# Thermal enhancement of Fowler–Nordheim current

## The problem

**Lecturer:** Here is the exercise. Electrons tunnel from degenerate n-type silicon into the conduction band of a gate oxide. By what factor does the current at 500 K exceed the current at absolute zero, at the same oxide field?

**Student:** That can't be the whole data set.

**Lecturer:** It isn't. We treat a model of the Si/SiO₂ stack, with these inputs:

| Quantity | Value | Status |
|---|---|---|
| oxide field $F$ | 10 MV/cm | given |
| oxide thickness $t_{ox}$ | 8 nm | given |
| temperature $T$ | 500 K, and 850 K for part (c) | given |
| oxide band edge above the emitter Fermi level, $\phi$ | 3 eV | assumed |
| tunnelling mass in the oxide, $m_{ox}/m_e$ | 0.5 | assumed |
| Fermi level above the emitter band edge, $\zeta$ | 0.3 eV | assumed |

The tasks are:

- (a) Find $J(T)/J(0)$ at 500 K for an emitter band that extends far below the Fermi level.
- (b) Correct the ratio for the band edge at depth $\zeta$.
- (c) Test the linearised exponent at 500 K and at 850 K.

The premises are these. The barrier is a triangle without image-force rounding. The emitter has parabolic bands with a flat edge, and the collector states are empty. The wavevector parallel to the interface is conserved, and the parallel mass is the same on both sides. $F$, $\phi$ and $\zeta$ don't change with temperature. Here $q>0$ is the elementary charge, $J$ is the magnitude of the current density, and energies are counted from the emitter Fermi level.

## The barrier exponent

**Student:** Why should temperature matter at all? The barrier doesn't get thinner.

**Lecturer:** At fixed energy it doesn't. But heating moves electrons to higher energy, where the triangle is thinner. So we need the transmission as a function of energy.

Split the total energy $E$ into a parallel part $E_\parallel=\hbar^2k_\parallel^2/2m_\parallel$ and the rest, $W=E-E_\parallel$. With equal parallel masses, $E_\parallel$ raises the oxide band edge by the same amount as it raises $E$. The height left to tunnel through at depth $x$ is therefore $\phi-W-qFx$. The WKB transmission is $D=e^{-G}$, with

$$G(W)=\frac{2}{\hbar}\int_0^{(\phi-W)/qF}\sqrt{2m_{ox}(\phi-W-qFx)}\,dx=\frac{4\sqrt{2m_{ox}}}{3\hbar qF}(\phi-W)^{3/2}.$$

**Student:** That assumes the electron reaches the sloping edge before the oxide ends.

**Lecturer:** Check it for the longest path, which starts at the emitter band edge, $W=-\zeta$. Its length is $(\phi+\zeta)/qF=$ 3.30 nm, which is less than the oxide thickness of 8 nm. The triangle is complete for every electron in the band.

Now expand about the Fermi level, $W=0$:

$$G(W)\approx G_0-cW,\qquad c=-\left.\frac{dG}{dW}\right|_{0}=\frac{2\sqrt{2m_{ox}\phi}}{\hbar qF},\qquad G_0=\tfrac23c\phi .$$

**Student:** So $c$ is an inverse energy? The formula doesn't look like one.

**Lecturer:** Put in the units. The numerator is 1.32 × 10⁻²⁴ kg m/s, a momentum. The denominator is an action times a force, 1.69 × 10⁻⁴⁴ J² s/m. Since 1 kg m/s equals 1 J s/m, the quotient has the unit 1/J. Converted, it is

$c=$ 12.5 eV⁻¹, so $1/c=$ 0.0797 eV.

An electron higher by $1/c$ in normal energy has a transmission larger by a factor $e$ in the linearised model.

## From transmission to current

**Student:** Then I multiply the transmission by the Fermi function and integrate over $E$?

**Lecturer:** You also have to sum over parallel motion. At fixed $k_\parallel$, the velocity times $dk_z$ is $dE/\hbar$. The density of parallel states, without spin, is $m_\parallel dE_\parallel/(2\pi\hbar^2)$ per area. With two spins and one valley,

$$J=\frac{qm_\parallel}{2\pi^2\hbar^3}\int_{-\zeta}^{\infty}dE\,f(E)\int_0^{E+\zeta}dE_\parallel\,D(E-E_\parallel),\qquad f(E)=\frac{1}{1+e^{E/k_BT}}.$$

The upper limit on $E_\parallel$ says that the normal energy can't lie below the band edge. The prefactor doesn't depend on temperature, so it cancels in the ratio.

With the linearised exponent, the inner integral is

$$e^{-G_0}\int_0^{E+\zeta}e^{c(E-E_\parallel)}dE_\parallel=\frac{e^{-G_0}}{c}\left(e^{cE}-e^{-c\zeta}\right).$$

For part (a), let $c\zeta\to\infty$. The second term drops out, and

$$J(T)\propto\int_{-\infty}^{\infty}\frac{e^{cE}}{1+e^{E/k_BT}}\,dE .$$

**Student:** The factor $e^{cE}$ grows. What stops the integral from blowing up?

**Lecturer:** The Fermi function. Far above the Fermi level the integrand behaves as $e^{-(1/k_BT-c)E}$. It decays if $1/k_BT>c$, which is the condition $p<1$ for

$$p=ck_BT .$$

Far below the Fermi level the integrand is $e^{cE}$, which decays downwards because $c>0$.

## The integral

**Student:** Can you derive the value instead of pulling it from a table?

**Lecturer:** Substitute $u=E/k_BT$ and call

$$I=\int_{-\infty}^{\infty}\frac{e^{pu}}{1+e^u}\,du,\qquad 0<p<1 .$$

Take the integrand around a rectangle in the complex plane, from the real axis up to the line with imaginary part $2\pi$. The vertical sides vanish as they move out, for $0<p<1$. On the upper side the denominator is unchanged and the numerator gains $e^{2\pi ip}$. That side is traversed backwards, so the whole contour gives $(1-e^{2\pi ip})I$.

Inside there is one pole, at $u=i\pi$. Near it, $1+e^u\approx-(u-i\pi)$, so the residue is $-e^{i\pi p}$. The residue theorem gives

$$(1-e^{2\pi ip})I=-2\pi i\,e^{i\pi p}\quad\Rightarrow\quad I=\frac{2\pi i}{e^{i\pi p}-e^{-i\pi p}}=\frac{\pi}{\sin\pi p}.$$

The hot integral is thus $\pi k_BT/\sin\pi p$. At absolute zero the Fermi function is a step, and the integral is $\int_{-\infty}^0e^{cE}dE=1/c$. Dividing,

$$\boxed{\frac{J(T)}{J(0)}=S(p)=\frac{\pi p}{\sin\pi p},\qquad p=ck_BT,\quad 0<p<1 .}$$

## Part (a): the number

**Student:** Let me do this one. The thermal energy is $k_BT=$ 0.0431 eV. Multiplying by $c=$ 12.5 eV⁻¹ cancels the unit, so $p=$ 0.541. The sine takes radians: $\pi p=$ 1.70 and $\sin\pi p=$ 0.992. The ratio is

$S=$ 1.71.

**Lecturer:** That is the answer to (a).

**Student:** Couldn't I have saved the contour by expanding for small $p$?

**Lecturer:** Expand and compare. From $x/\sin x=1+x^2/6+\dots$ you get $S\approx1+(\pi p)^2/6$. Here that is 1.48, which is below the closed form. The missing terms account for 0.232 of the ratio, so keep the sine.

**Student:** I have a different complaint. You made the parallel masses equal. What if they aren't?

**Lecturer:** Let $r$ be the emitter's parallel mass divided by the oxide's. The oxide edge then rises by $rE_\parallel$, so $D$ depends on $E-rE_\parallel$. The inner integral becomes

$$\frac{e^{-G_0}e^{cE}}{rc}\left(1-e^{-rc(E+\zeta)}\right).$$

For a deep band the bracket tends to one. What remains of $r$ is the constant $1/r$, which cancels between hot and cold. The result of part (a) holds for any fixed $r>0$. At finite $\zeta$ the bracket keeps its $r$, so part (b) does need the premise $r=1$.

## Part (b): the band has a bottom

**Student:** That's my main objection. A degenerate semiconductor isn't a metal with a deep band. You integrated over electrons that aren't there.

**Lecturer:** Then let's remove them. Keep both terms of the inner integral and start at $-\zeta$. After multiplication by $c$, the cold integral is

$$c\int_{-\zeta}^{0}\left(e^{cE}-e^{-c\zeta}\right)dE=1-B,\qquad B=(1+c\zeta)e^{-c\zeta}.$$

**Student:** And the hot one?

**Lecturer:** The full-range integral of $cf(E)e^{cE}$ is $S$. Two pieces have to be subtracted:

$$c\int_{-\infty}^{-\zeta}f\,e^{cE}dE\quad\text{and}\quad ce^{-c\zeta}\int_{-\zeta}^{\infty}f\,dE=p\,e^{-c\zeta}\ln\left(1+e^{\zeta/k_BT}\right).$$

If the states at and below the band edge were completely full, the first piece would be $e^{-c\zeta}$. The second is $e^{-c\zeta}\left[c\zeta+p\ln(1+e^{-\zeta/k_BT})\right]$. Together they are $B+\delta$, where

$$\delta=p\,e^{-c\zeta}\ln\left(1+e^{-\zeta/k_BT}\right)-c\int_{-\infty}^{-\zeta}(1-f)e^{cE}dE .$$

**Student:** You are about to throw $\delta$ away.

**Lecturer:** After bounding it. The logarithm is smaller than $e^{-\zeta/k_BT}$, and $1-f$ is smaller than $e^{E/k_BT}$. Each of the two terms is therefore positive and smaller than $p\,e^{-c\zeta-\zeta/k_BT}$. Their difference obeys

$$|\delta|<p\,e^{-c\zeta-\zeta/k_BT},$$

which is 1.2 × 10⁻⁵ at 500 K. Without $\delta$ the ratio is

$$\frac{J(T)}{J(0)}\approx\frac{S-B}{1-B}.$$

Put in the data. The product $c\zeta$ is 3.76, a pure number, and $B=$ 0.110. The corrected enhancement is

$J(T)/J(0)=$ 1.80.

**Student:** It went up? We removed electrons.

**Lecturer:** We removed them from both currents. Apart from $\delta$, numerator and denominator lose the same amount $B$. Subtract the deep-band ratio:

$$\frac{S-B}{1-B}-S=\frac{B(S-1)}{1-B}>0 ,$$

because $S>1$ and $0<B<1$. The cold current loses the larger fraction of itself, so the ratio rises from 1.71 to 1.80.

## Part (c): is the straight line good enough?

**Student:** One thing still bothers me. At $p=1$ the sine is zero and the current is infinite.

**Lecturer:** For these data $p=1$ means $T=1/(ck_B)=$ 925 K. To see where the infinity comes from, go one order further in the exponent:

$$G(W)=G_0-cW+\frac{c}{4\phi}W^2+\dots$$

The hot tail of the integrand falls off over the energy

$$w=\frac{1}{1/k_BT-c}=\frac{k_BT}{1-p}.$$

The straight line serves in that tail when the quadratic term at $W=w$ is small compared with one:

$$\frac{cw^2}{4\phi}\ll1 .$$

| $T$ (K) | $p$ | $w$ (eV) | $cw^2/4\phi$ |
|---|---|---|---|
| 500 | 0.541 | 0.0938 | 0.0092 |
| 850 | 0.919 | 0.906 | 0.86 |

**Student:** A small term in an exponent is a hint. I'd like the integral itself.

**Lecturer:** Then use the unexpanded $G(W)$. Change variables from $E$ to $W$ at fixed $E_\parallel$. The parallel integral can now be done first:

$$\int_0^\infty f(W+E_\parallel)\,dE_\parallel=k_BT\ln\left(1+e^{-W/k_BT}\right).$$

At absolute zero this becomes $-W$ for $W<0$ and zero above. For tunnelling below the barrier top,

$$\frac{J(T)}{J(0)}=\frac{\displaystyle\int_{-\zeta}^{\phi}e^{-G(W)}k_BT\ln\left(1+e^{-W/k_BT}\right)dW}{\displaystyle\int_{-\zeta}^{0}e^{-G(W)}(-W)\,dW}.$$

Numerator and denominator both carry the unit eV², so the ratio is a pure number. The range is finite and the integrand is bounded, so this ratio is finite at every finite temperature. The infinity at $p=1$ came from continuing the straight line to unlimited energy.

Numerical integration gives:

| $T$ (K) | linearised, with band edge | full WKB exponent |
|---|---|---|
| 500 | 1.80 | 1.81 |
| 850 | 12.8 | 7.80 |

**Student:** So at 500 K the line passes, and at 850 K it fails, although $p$ is still below one.

**Lecturer:** Yes. At the lower temperature the two ratios differ by less than 2 percent. At the higher one the linearised ratio is too large by 64 percent of the full value. Convergence requires $p<1$; accuracy also requires $cw^2/4\phi\ll1$.

The linearised curve climbs away from the full WKB curve towards the hot end, while at 500 K the two nearly coincide. Both show $J(T)/J(0)$ against temperature with the band edge included, at fixed $F=$ 10 MV/cm, $\phi=$ 3 eV, $m_{ox}/m_e=$ 0.5 and $\zeta=$ 0.3 eV.

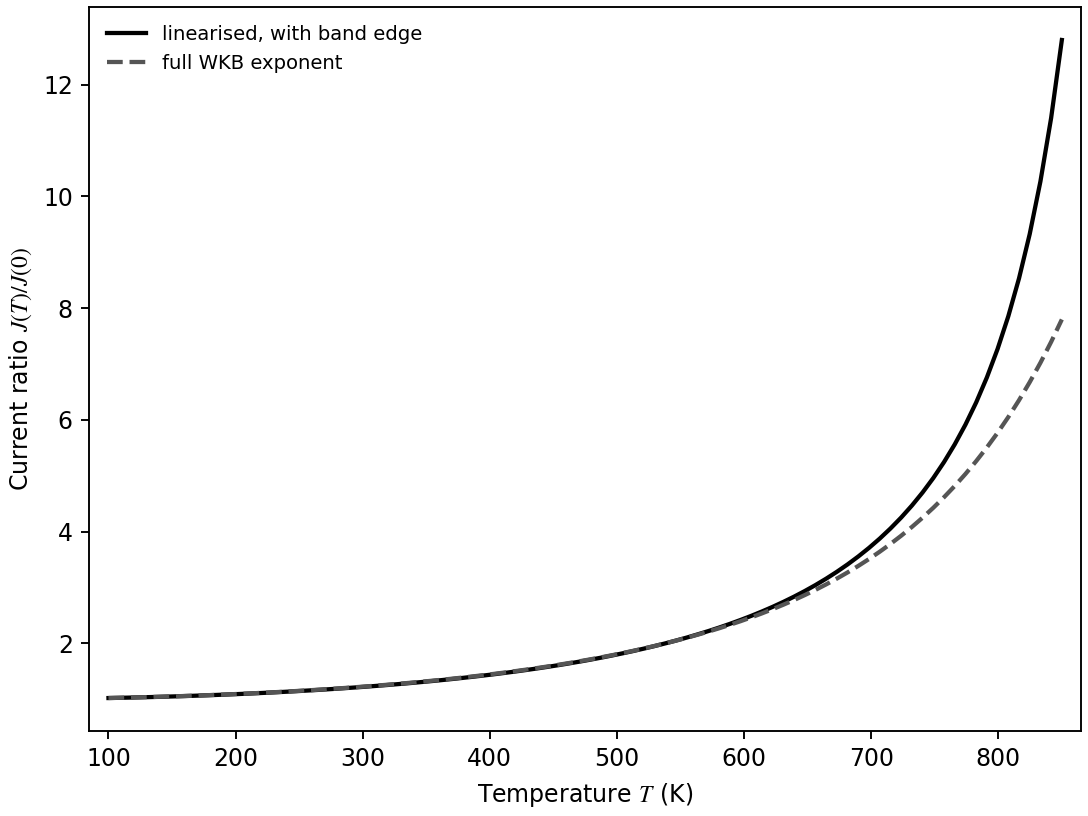

## The answers

**Student:** Then I'd write this down:

- (a) For a deep emitter band, $J(T)/J(0)=\pi p/\sin\pi p=$ 1.71 at 500 K.
- (b) With the band edge 0.3 eV below the Fermi level, the factor is 1.80.
- (c) The full WKB exponent gives 1.81 at 500 K, which supports the linearisation there. At 850 K it gives 7.80 instead of 12.8, so the linearised formula should not be used.

**Lecturer:** And state what the numbers belong to. They follow from the assumed $\phi$, $m_{ox}$ and $\zeta$, so they are results for the model stack at a fixed oxide field of 10 MV/cm.